# Appendix. Isothermal, adiabatic and isolated susceptibilities

## A.1 Premises and definitions

A static susceptibility is the change of a mean value $\langle A\rangle$ per unit change of the field conjugate to $A$. Its value depends on what is held fixed while the field changes. Three choices are compared under the following premises.

1. The system has a Hilbert space of finite dimension and the Hamiltonian $H=H_0-hA$, where $H_0$ and $A$ are Hermitian and independent of the real field $h$. At the working value of $h$, $H$ has orthonormal eigenstates $|n\rangle$ with energies $E_n$ that are not all equal.
2. The initial state is canonical, $\rho=e^{-\beta H}/Z$, with $Z=\mathrm{Tr}\,e^{-\beta H}$, $\beta=1/k_BT$ and $0<T<\infty$. All populations $p_n=e^{-\beta E_n}/Z$ are therefore positive.
3. The field is changed from $h$ to $h+f$, and the response is taken to first order in $f$.

We write $\langle X\rangle=\mathrm{Tr}\,\rho X$, $\delta X=X-\langle X\rangle$, $X_{mn}=\langle m|X|n\rangle$, $U=\langle H\rangle$ and $\omega_{mn}=(E_m-E_n)/\hbar$. Operators evolve as $X(t)=e^{iHt/\hbar}Xe^{-iHt/\hbar}$, and an operator is called conserved if it commutes with $H$. Each susceptibility is the coefficient of $f$ in the change of $\langle A\rangle$.

- **Isothermal, $\chi_T$.** The final state is the canonical state of $H-fA$ at the initial temperature.
- **Adiabatic, $\chi_S$.** The final state is the canonical state of $H-fA$ at the temperature that leaves the entropy $S=-k_B\mathrm{Tr}\,\rho\ln\rho$ unchanged.
- **Isolated, $\chi_{\rm iso}$.** The state evolves unitarily under $H-fe^{\eta t}A$, starting from $\rho$ at $t\to-\infty$, and is examined at $t=0$. The term of first order in $f$ is taken first, and the limit $\eta\to0^+$ afterwards.

## A.2 The Kubo scalar product

For Hermitian operators $X$ and $Y$ define

$$
(X|Y)=\frac1\beta\int_0^\beta d\lambda\,\langle e^{\lambda H}\,\delta X\,e^{-\lambda H}\,\delta Y\rangle=\sum_{m,n}w_{mn}\,(\delta X)_{mn}^{*}(\delta Y)_{mn}. \tag{A1}
$$

The second form follows on inserting eigenstates of $H$. The weights are

$$
w_{mn}=\frac{p_n}{\beta}\int_0^\beta d\lambda\,e^{-\lambda(E_m-E_n)}=
\begin{cases}\dfrac{p_n-p_m}{\beta(E_m-E_n)}, & E_m\neq E_n,\\ p_n, & E_m=E_n.\end{cases} \tag{A2}
$$

They are positive, because the integrand is, and symmetric in $m$ and $n$. Exchanging the two indices in (A1) turns each term into its complex conjugate, so $(X|Y)$ is real and symmetric. Moreover $(X|X)\ge0$, with equality if and only if $\delta X=0$. Thus (A1) is a scalar product on the Hermitian operators of zero mean.

A conserved operator $Q$ commutes with $e^{\lambda H}$. The integrand of (A1) is then independent of $\lambda$, and the product reduces to a covariance:

$$
(Q|X)=\langle\delta Q\,\delta X\rangle=\langle\delta X\,\delta Q\rangle. \tag{A3}
$$

## A.3 Isothermal susceptibility

The operator $G(\lambda)=e^{\lambda H}e^{-\lambda(H-fA)}$ obeys $dG/d\lambda=f\,e^{\lambda H}Ae^{-\lambda H}G$ with $G(0)=1$. One iteration of this equation gives

$$
e^{-\beta(H-fA)}=e^{-\beta H}\left[1+f\int_0^\beta d\lambda\,e^{\lambda H}Ae^{-\lambda H}\right]+O(f^2).
$$

By cyclic invariance of the trace, the partition function becomes $Z(1+\beta f\langle A\rangle)$ to this order. Dividing by it replaces $A$ by $\delta A$ under the integral. A change $d\beta$ at fixed field changes the state by $-\rho\,\delta H\,d\beta$, as differentiation of $e^{-\beta H}/Z$ shows. Adding the two contributions, the mean of any fixed Hermitian operator $X$ changes by

$$
\mathrm{Tr}(X\,d\rho)=\beta\,(A|X)\,f-\langle\delta X\,\delta H\rangle\,d\beta. \tag{A4}
$$

The choice $X=A$, $d\beta=0$ gives

$$
\chi_T=\beta\,(A|A)=\beta\sum_{m,n}w_{mn}\,|(\delta A)_{mn}|^2. \tag{A5}
$$

## A.4 Adiabatic susceptibility

The entropy of a canonical state is $S=k_B(\ln Z+\beta U)$. When both the field and the temperature change,

$$
d\ln Z=\beta\langle A\rangle f-U\,d\beta,\qquad dU=\mathrm{Tr}(H\,d\rho)-\langle A\rangle f,
$$

where the last term comes from the change of the Hamiltonian itself. In $dS$ the terms $U\,d\beta$ and $\beta\langle A\rangle f$ cancel. Using (A4) with $X=H$, and (A3), we obtain

$$
\frac{dS}{k_B}=\beta\,\mathrm{Tr}(H\,d\rho)=\beta\left[\beta\langle\delta A\,\delta H\rangle f-\langle\delta H^2\rangle\,d\beta\right].
$$

The variance $\langle\delta H^2\rangle$ is positive by premises 1 and 2. The condition $dS=0$ therefore fixes the change of temperature:

$$
d\beta=\beta\,c_Hf,\qquad c_H=\frac{\langle\delta A\,\delta H\rangle}{\langle\delta H^2\rangle}. \tag{A6}
$$

Inserting this into (A4) with $X=A$ gives

$$
\chi_T-\chi_S=\beta\,\frac{\langle\delta A\,\delta H\rangle^2}{\langle\delta H^2\rangle}\ \ge 0. \tag{A7}
$$

Equation (A4) at $f=0$, with $d\beta=-k_B\beta^2dT$, also gives $(\partial\langle A\rangle/\partial T)_h=k_B\beta^2\langle\delta A\,\delta H\rangle$ and the heat capacity at constant field, $C_h=k_B\beta^2\langle\delta H^2\rangle$. Hence (A7) has the thermodynamic form

$$
\chi_T-\chi_S=\frac{T}{C_h}\left(\frac{\partial\langle A\rangle}{\partial T}\right)_h^2 .
$$

The two susceptibilities coincide if and only if $\langle A\rangle$ is stationary with respect to temperature. This holds when $H$ is even and $A$ is odd under time reversal. The real traces $\mathrm{Tr}\,\rho A$ and $\mathrm{Tr}\,\rho AH$ then equal their own negatives, so both vanish, and so does $\langle\delta A\,\delta H\rangle$.

## A.5 Isolated susceptibility

The state of the isolated system obeys the von Neumann equation

$$
i\hbar\,\partial_t\rho(t)=[H-fe^{\eta t}A,\ \rho(t)].
$$

Put $\rho(t)=\rho+fe^{\eta t}\sigma+O(f^2)$. Since $\rho$ commutes with $H$, the first-order terms give $i\hbar\eta\,\sigma=[H,\sigma]-[A,\rho]$, whose solution is

$$
\sigma_{mn}=\frac{(p_n-p_m)\,A_{mn}}{E_m-E_n-i\hbar\eta}. \tag{A8}
$$

The matrix elements of a solution of the homogeneous equation have constant modulus, so the initial condition at $t\to-\infty$ excludes any such addition. The response at $t=0$ is $\chi(\eta)=\mathrm{Tr}\,\sigma A$. Averaging each term with the one in which $m$ and $n$ are exchanged removes the imaginary parts, and (A2) gives

$$
\chi(\eta)=\beta\sum_{m,n}w_{mn}\,|(\delta A)_{mn}|^2\,\frac{\omega_{mn}^2}{\omega_{mn}^2+\eta^2}. \tag{A9}
$$

Terms with $E_m=E_n$ vanish for every $\eta>0$. In all others the last factor tends to one. The sum is finite, so the limit can be taken term by term:

$$
\chi_{\rm iso}=\beta\sum_{E_m\neq E_n}w_{mn}\,|A_{mn}|^2=\sum_{E_m\neq E_n}\frac{p_n-p_m}{E_m-E_n}\,|A_{mn}|^2. \tag{A10}
$$

This is (A5) without its terms of zero frequency.

To express the missing terms dynamically, introduce the relaxation function

$$
K(t)=(A|A(t))=\sum_{m,n}w_{mn}\,|(\delta A)_{mn}|^2\cos\omega_{mn}t. \tag{A11}
$$

The sine terms cancel by the symmetry of the weights. By (A4) with $X=A(t)$, the quantity $\beta fK(t)$ is the excess of the mean of $A$ at time $t$ in a system that was prepared in the canonical state of $H-fA$ and has evolved under $H$ since $t=0$. In particular $\chi_T=\beta K(0)$.

Because $\eta\int_0^\infty e^{-\eta t}\cos\omega t\,dt=1-\omega^2/(\omega^2+\eta^2)$, equation (A9) can be written as

$$
\chi(\eta)=\chi_T-\beta\eta\int_0^\infty dt\,e^{-\eta t}K(t).
$$

As $\eta\to0^+$, the weighted integral selects the terms of zero frequency in (A11). The long-time mean selects the same terms. Therefore

$$
\chi_T-\chi_{\rm iso}=\beta\bar K,\qquad \bar K=\lim_{\tau\to\infty}\frac1\tau\int_0^\tau K(t)\,dt=\sum_{E_m=E_n}p_n\,|(\delta A)_{mn}|^2. \tag{A12}
$$

If $K(t)$ has a limit as $t\to\infty$, that limit equals $\bar K$. Under premise 1, however, there is no such limit when $\chi_{\rm iso}>0$. The long-time mean of $(K-\bar K)^2$ is then half the sum of the squared amplitudes at the distinct positive frequencies, and this sum is positive. The time mean in (A12) exists in either case.

## A.6 The Mazur–Suzuki inequality and the ordering

Let $P_E$ project on the eigenspace of $H$ with energy $E$. Averaging $A(t)$ over time removes all matrix elements between different energies and leaves

$$
\bar A=\lim_{\tau\to\infty}\frac1\tau\int_0^\tau A(t)\,dt=\sum_EP_EAP_E .
$$

This operator is conserved and has the same mean as $A$. A conserved operator has no matrix elements between different energies, while $A-\bar A$ has none between equal energies. By (A1), $A-\bar A$ is therefore orthogonal to every conserved operator, so that $\delta\bar A$ is the orthogonal projection of $\delta A$ on the conserved operators. With (A3) and (A12) it follows that

$$
\bar K=\langle\delta\bar A^2\rangle,\qquad\langle\delta\bar A\,\delta Q\rangle=\langle\delta A\,\delta Q\rangle\quad\text{for conserved }Q. \tag{A13}
$$

Now take conserved Hermitian operators $Q_1,\dots,Q_r$ of nonzero variance that are mutually orthogonal, $\langle\delta Q_k\,\delta Q_l\rangle=0$ for $k\ne l$. They need not commute with each other. For real numbers $c_k$, (A13) and orthogonality give

$$
\Big\langle\Big(\delta\bar A-\sum_kc_k\,\delta Q_k\Big)^2\Big\rangle=\bar K-2\sum_kc_k\langle\delta A\,\delta Q_k\rangle+\sum_kc_k^2\langle\delta Q_k^2\rangle. \tag{A14}
$$

The left side is the mean of the square of a Hermitian operator and cannot be negative. The right side is smallest at $c_k=\langle\delta A\,\delta Q_k\rangle/\langle\delta Q_k^2\rangle$. Inserting these values and using (A12) yields the Mazur–Suzuki inequality

$$
\chi_T-\chi_{\rm iso}=\beta\bar K\ \ge\ \beta\sum_{k=1}^r\frac{\langle\delta A\,\delta Q_k\rangle^2}{\langle\delta Q_k^2\rangle}. \tag{A15}
$$

Since all populations are positive, equality holds if and only if $\delta\bar A$ is a linear combination of the $\delta Q_k$.

The Hamiltonian is itself conserved. With the single operator $Q_1=H$, the right side of (A15) is the difference $\chi_T-\chi_S$ of (A7), and the minimising coefficient is $c_H$. Subtracting (A7) from (A12) and using (A14) gives

$$
\chi_S-\chi_{\rm iso}=\beta\,\big\langle(\delta\bar A-c_H\,\delta H)^2\big\rangle\ \ge0. \tag{A16}
$$

Together with (A7) and (A10), this establishes

$$
\boxed{\ \chi_T\ \ge\ \chi_S\ \ge\ \chi_{\rm iso}\ \ge\ 0\ } \tag{A17}
$$

The ordering expresses the decomposition

$$
\delta A=c_H\,\delta H+(\delta\bar A-c_H\,\delta H)+(A-\bar A)
$$

into three mutually orthogonal parts. Their squared norms, multiplied by $\beta$, are $\chi_T-\chi_S$, $\chi_S-\chi_{\rm iso}$ and $\chi_{\rm iso}$, in that order.

## A.7 Ergodic observables

We call $A$ ergodic if its time average is fixed by the energy through $\delta\bar A=c_H\,\delta H$. By (A16), $\chi_S=\chi_{\rm iso}$ if and only if $A$ is ergodic in this sense.

To separate the conditions that this definition contains, choose the basis in each eigenspace so that $P_EAP_E$ is diagonal. Write $a_n=A_{nn}$ in this basis, and let $a(E)=\mathrm{Tr}(P_EA)/\mathrm{Tr}\,P_E$ be the microcanonical mean. Then (A16) becomes

$$
\chi_S-\chi_{\rm iso}=\beta\sum_np_n\big[a_n-a(E_n)\big]^2+\beta\sum_np_n\big[a(E_n)-\langle A\rangle-c_H(E_n-U)\big]^2. \tag{A18}
$$

The cross term vanishes because, within each eigenspace, $p_n$ is constant and $a_n-a(E_n)$ sums to zero. The first sum is zero when all states of equal energy have the same time average of $A$. The second is zero when the points $(E,a(E))$ lie on a straight line. In a system of two nondegenerate levels both conditions are met by every observable.

For a large system, smoothness can take the place of linearity. Consider a family of systems of $N$ particles at fixed $\beta$. Suppose that $a_n=N\varphi(E_n/N)$ with $|\varphi''|\le\Gamma_1$, and that $\langle\delta H^4\rangle\le\Gamma_2N^2$, where $\Gamma_1$ and $\Gamma_2$ are independent of $N$. By Taylor's theorem about $U/N$, $a_n$ differs from a linear function of $E_n$ by at most $\Gamma_1(E_n-U)^2/2N$. The line in (A16) is the least-squares line, so its mean squared residual cannot exceed that of the Taylor line:

$$
0\le\chi_S-\chi_{\rm iso}\le\frac{\beta\,\Gamma_1^2\langle\delta H^4\rangle}{4N^2}\le\frac{\beta\,\Gamma_1^2\Gamma_2}{4}.
$$

Under these suppositions the difference per particle, $(\chi_S-\chi_{\rm iso})/N$, tends to zero as $N\to\infty$.

Size alone does not have this effect. For $N$ identical, noninteracting, distinguishable units, $H$ and $A$ are sums and $\rho$ is a product. Cross terms between different units factorise into means of fluctuations and vanish. Hence $K(t)$, $\langle\delta A\,\delta H\rangle$ and $\langle\delta H^2\rangle$ are each $N$ times their values for one unit. The same holds for all three susceptibilities, and their differences per unit are independent of $N$.

## A.8 Curie and Van Vleck parts

Let $A$ be a component of a magnetic moment and $h$ the magnetic induction along the same axis. In the basis of Section A.7, equations (A10) and (A12) give $\chi_T=\chi_{\rm C}+\chi_{\rm VV}$, with the Curie and Van Vleck parts

$$
\chi_{\rm C}=\beta\bar K=\beta\sum_np_n\big(a_n-\langle A\rangle\big)^2,\qquad
\chi_{\rm VV}=\chi_{\rm iso}=2\sum_{E_m\ne E_n}\frac{p_n\,|A_{mn}|^2}{E_m-E_n}. \tag{A19}
$$

The last form follows by exchanging $m$ and $n$ in the term of (A10) that contains $p_m$. For a nondegenerate spectrum, second-order perturbation theory gives $a_n=-\partial E_n/\partial h$ and $\chi_{\rm VV}=-\sum_np_n\,\partial^2E_n/\partial h^2$. The Van Vleck part is thus the change of the level moments at frozen populations. The Curie part is the remainder, which comes from the change of the populations at fixed temperature.

## A.9 Illustration: a Pr³⁺ ion in a hexagonal crystal field

We model the Pr³⁺ sites of a compound such as PrNi₅ by noninteracting ions. The multiplet, the site symmetry and the crystal-field parameters are assumed, so the results are those of the model. Each ion is confined to a Russell–Saunders multiplet with orbital quantum number 5, spin 1 and total angular momentum $J=$ 4, whose Landé factor is $g_J=4/5$. The induction $B$ lies along the sixfold axis $z$, so that $h=B$ and $A=-g_J\mu_BJ_z$. With $x=g_J\mu_BB$ and $\Lambda=J(J+1)$, the Hamiltonian of one ion is

$$
H=B_2^0\,(3J_z^2-\Lambda)+B_4^0\,\big[35J_z^4-(30\Lambda-25)J_z^2+3\Lambda^2-6\Lambda\big]+\tfrac12B_6^6\,(J_+^6+J_-^6)+xJ_z .
$$

The assumed parameters are $B_2^0=$ 0.5 meV, $B_4^0=$ 0.004 meV and $B_6^6=$ 0.003 meV. The axial term of sixth rank is assumed to be zero.

**Levels.** Let $|M\rangle$ be the eigenstates of $J_z$, let $\varepsilon_M$ be the value of the first two terms of $H$ in $|M\rangle$, and write $j_n=\langle n|J_z|n\rangle$. The term in $B_6^6$ changes $M$ by six. The states $M=0,\pm1$ are therefore eigenstates of $H$, with energy $\varepsilon_M+xM$ and $j=M$. The other six states form three blocks $\{|\kappa+3\rangle,|\kappa-3\rangle\}$ with $\kappa=0,\pm1$. In each block the off-diagonal element and half the difference of the diagonal elements are

$$
v_\kappa=\tfrac12B_6^6\prod_{M=\kappa-3}^{\kappa+2}\sqrt{\Lambda-M(M+1)},\qquad\Delta_\kappa=\tfrac12(\varepsilon_{\kappa+3}-\varepsilon_{\kappa-3})+3x .
$$

In terms of Pauli matrices, the block of $H$ is a constant plus $\Delta_\kappa\sigma_z+v_\kappa\sigma_x$, and that of $J_z$ is $\kappa+3\sigma_z$. With $W_\kappa=(\Delta_\kappa^2+v_\kappa^2)^{1/2}$, diagonalisation gives

$$
E_{\kappa\pm}=\tfrac12(\varepsilon_{\kappa+3}+\varepsilon_{\kappa-3})+\kappa x\pm W_\kappa,\qquad j_{\kappa\pm}=\kappa\pm\frac{3\Delta_\kappa}{W_\kappa}.
$$

The matrix element of $J_z$ between the two eigenstates of a block has modulus $3|v_\kappa|/W_\kappa$. Since $J_z$ does not connect different blocks, this basis meets the requirement of Section A.7 at degeneracies too. At $B=0$ the levels are as follows.

| Level | Degeneracy | Energy above the ground state (meV) | $j_n$ |
|---|---|---|---|
| $\kappa=0$, lower | 1 | 0 | 0 |
| $\kappa=\pm1$, lower | 2 | 1.17 | ∓1.71 |
| $M=\pm1$ | 2 | 2.76 | ±1 |
| $M=0$ | 1 | 3.42 | 0 |
| $\kappa=0$, upper | 1 | 15.1 | 0 |
| $\kappa=\pm1$, upper | 2 | 27.8 | ±3.71 |

**Susceptibilities.** Equations (A19), (A10) and (A7) become

$$
\chi_{\rm C}=\beta g_J^2\mu_B^2\sum_np_n\big(j_n-\langle J_z\rangle\big)^2,\qquad
\chi_{\rm VV}=9g_J^2\mu_B^2\sum_\kappa\frac{v_\kappa^2}{W_\kappa^3}\,(p_{\kappa-}-p_{\kappa+}),
$$

$$
\chi_T-\chi_S=\beta g_J^2\mu_B^2\,\frac{\big[\sum_np_nj_nE_n-\langle J_z\rangle U\big]^2}{\langle\delta H^2\rangle}.
$$

The table gives their values per ion, in Bohr magnetons per tesla.

| $B$ (T) | $T$ (K) | $\chi_{\rm C}$ | $\chi_{\rm iso}=\chi_{\rm VV}$ | $\chi_S$ | $\chi_T$ |
|---|---|---|---|---|---|
| 0 | 2 | 0.00142 | 0.04401 | 0.04543 | 0.04543 |
| 0 | 10 | 0.04219 | 0.02878 | 0.07097 | 0.07097 |
| 0 | 50 | 0.01174 | 0.01226 | 0.02400 | 0.02400 |
| 10 | 2 | 0.01641 | 0.03986 | 0.03993 | 0.05627 |
| 10 | 10 | 0.02953 | 0.02540 | 0.05207 | 0.05494 |
| 10 | 50 | 0.01168 | 0.01191 | 0.02168 | 0.02358 |

At $B=0$, time-reversal symmetry gives $\chi_S=\chi_T$, and $\chi_{\rm iso}$ lies below them by the whole Curie part. The two members of each doublet have equal energies and opposite moments, so $a(E)=0$ for every level and the difference comes from the first sum in (A18). The ground singlet carries no moment. The Curie part is accordingly 3.1 % of $\chi_T$ at 2 K, and it reaches 59 % at 10 K, where the doublets are more populated.

At 10 T the spectrum is nondegenerate, with a smallest spacing of 0.20 meV. The first sum in (A18) vanishes, and $\chi_S-\chi_{\rm iso}$ comes from the second. All inequalities in (A17) are strict at the three temperatures. At 2 K the levels above the lowest two hold a total population of 6.4 × 10⁻⁶, and the ion is close to the ergodic two-level case: $\chi_S-\chi_{\rm iso}$ is 0.43 % of the Curie part. At 50 K this fraction is 84 %.

The ordering (A17) is followed through temperature in the figure, which shows the three susceptibilities per ion at $B=$ 10 T. They merge at the lowest temperatures, where only the ground state is populated, and $\chi_S$ stays close to $\chi_{\rm iso}$ as long as only the lowest two levels matter. As further levels fill, $\chi_S$ moves over toward $\chi_T$ and touches it at the temperature where $\langle A\rangle$ is stationary, so that the difference (A7) vanishes.

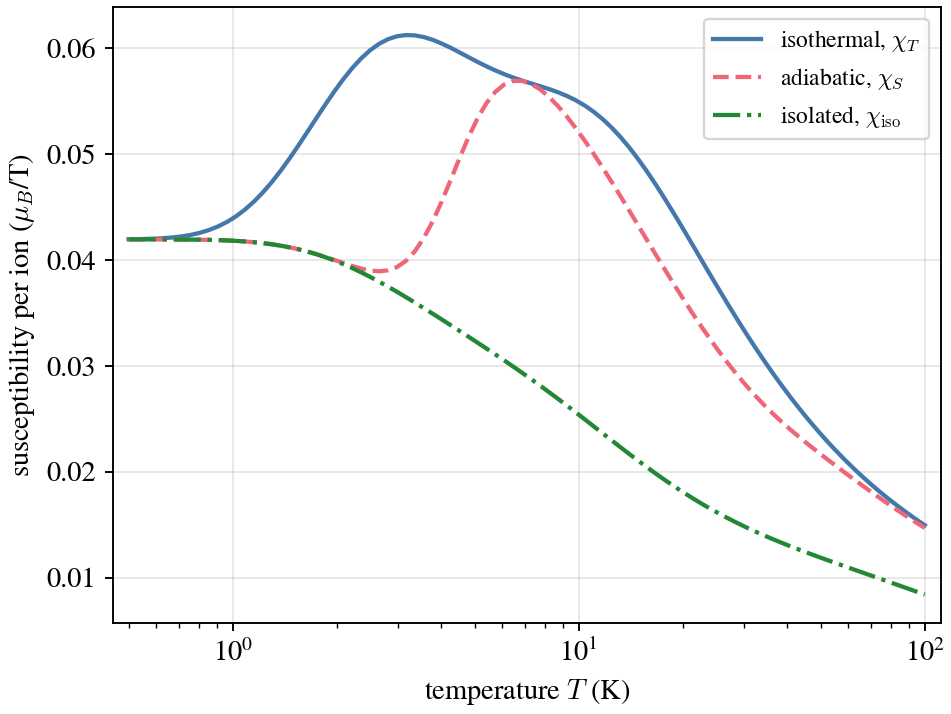

**The Mazur–Suzuki bound.** At $B=0$ the energy contributes nothing to (A15), but the block structure supplies other conserved operators. With $\Pi_\kappa$ the projector on block $\kappa$, take

$$
Q_a=|1\rangle\langle1|-|{-1}\rangle\langle-1|,\qquad Q_b=\Pi_{+1}-\Pi_{-1}.
$$

Both have zero mean at $B=0$, and they are orthogonal because $Q_aQ_b=0$. Let $q$ be the population of the state $M=1$, and let $p_\pm$ and $j_\pm$ refer to the two levels of the block $\kappa=+1$. Then $\langle J_zQ_a\rangle=\langle Q_a^2\rangle=2q$, $\langle J_zQ_b\rangle=2(p_-j_-+p_+j_+)$ and $\langle Q_b^2\rangle=2(p_-+p_+)$. Inequality (A15) reads

$$
\chi_{\rm C}=2\beta g_J^2\mu_B^2\,\big(q+p_-j_-^2+p_+j_+^2\big)\ \ge\ 2\beta g_J^2\mu_B^2\left[q+\frac{(p_-j_-+p_+j_+)^2}{p_-+p_+}\right].
$$

At 50 K, $Q_a$ contributes 0.00223 and $Q_b$ contributes 0.00931 Bohr magnetons per tesla. Together they account for 98.3 % of $\chi_T-\chi_{\rm iso}$. The remainder is

$$
2\beta g_J^2\mu_B^2\,\frac{p_-p_+}{p_-+p_+}\,(j_+-j_-)^2,
$$

which equals 0.00020 Bohr magnetons per tesla. It is positive because $Q_b$ takes the same value on the two levels of a block while their moments differ, so that $\delta\bar A$ is not a linear combination of $Q_a$ and $Q_b$.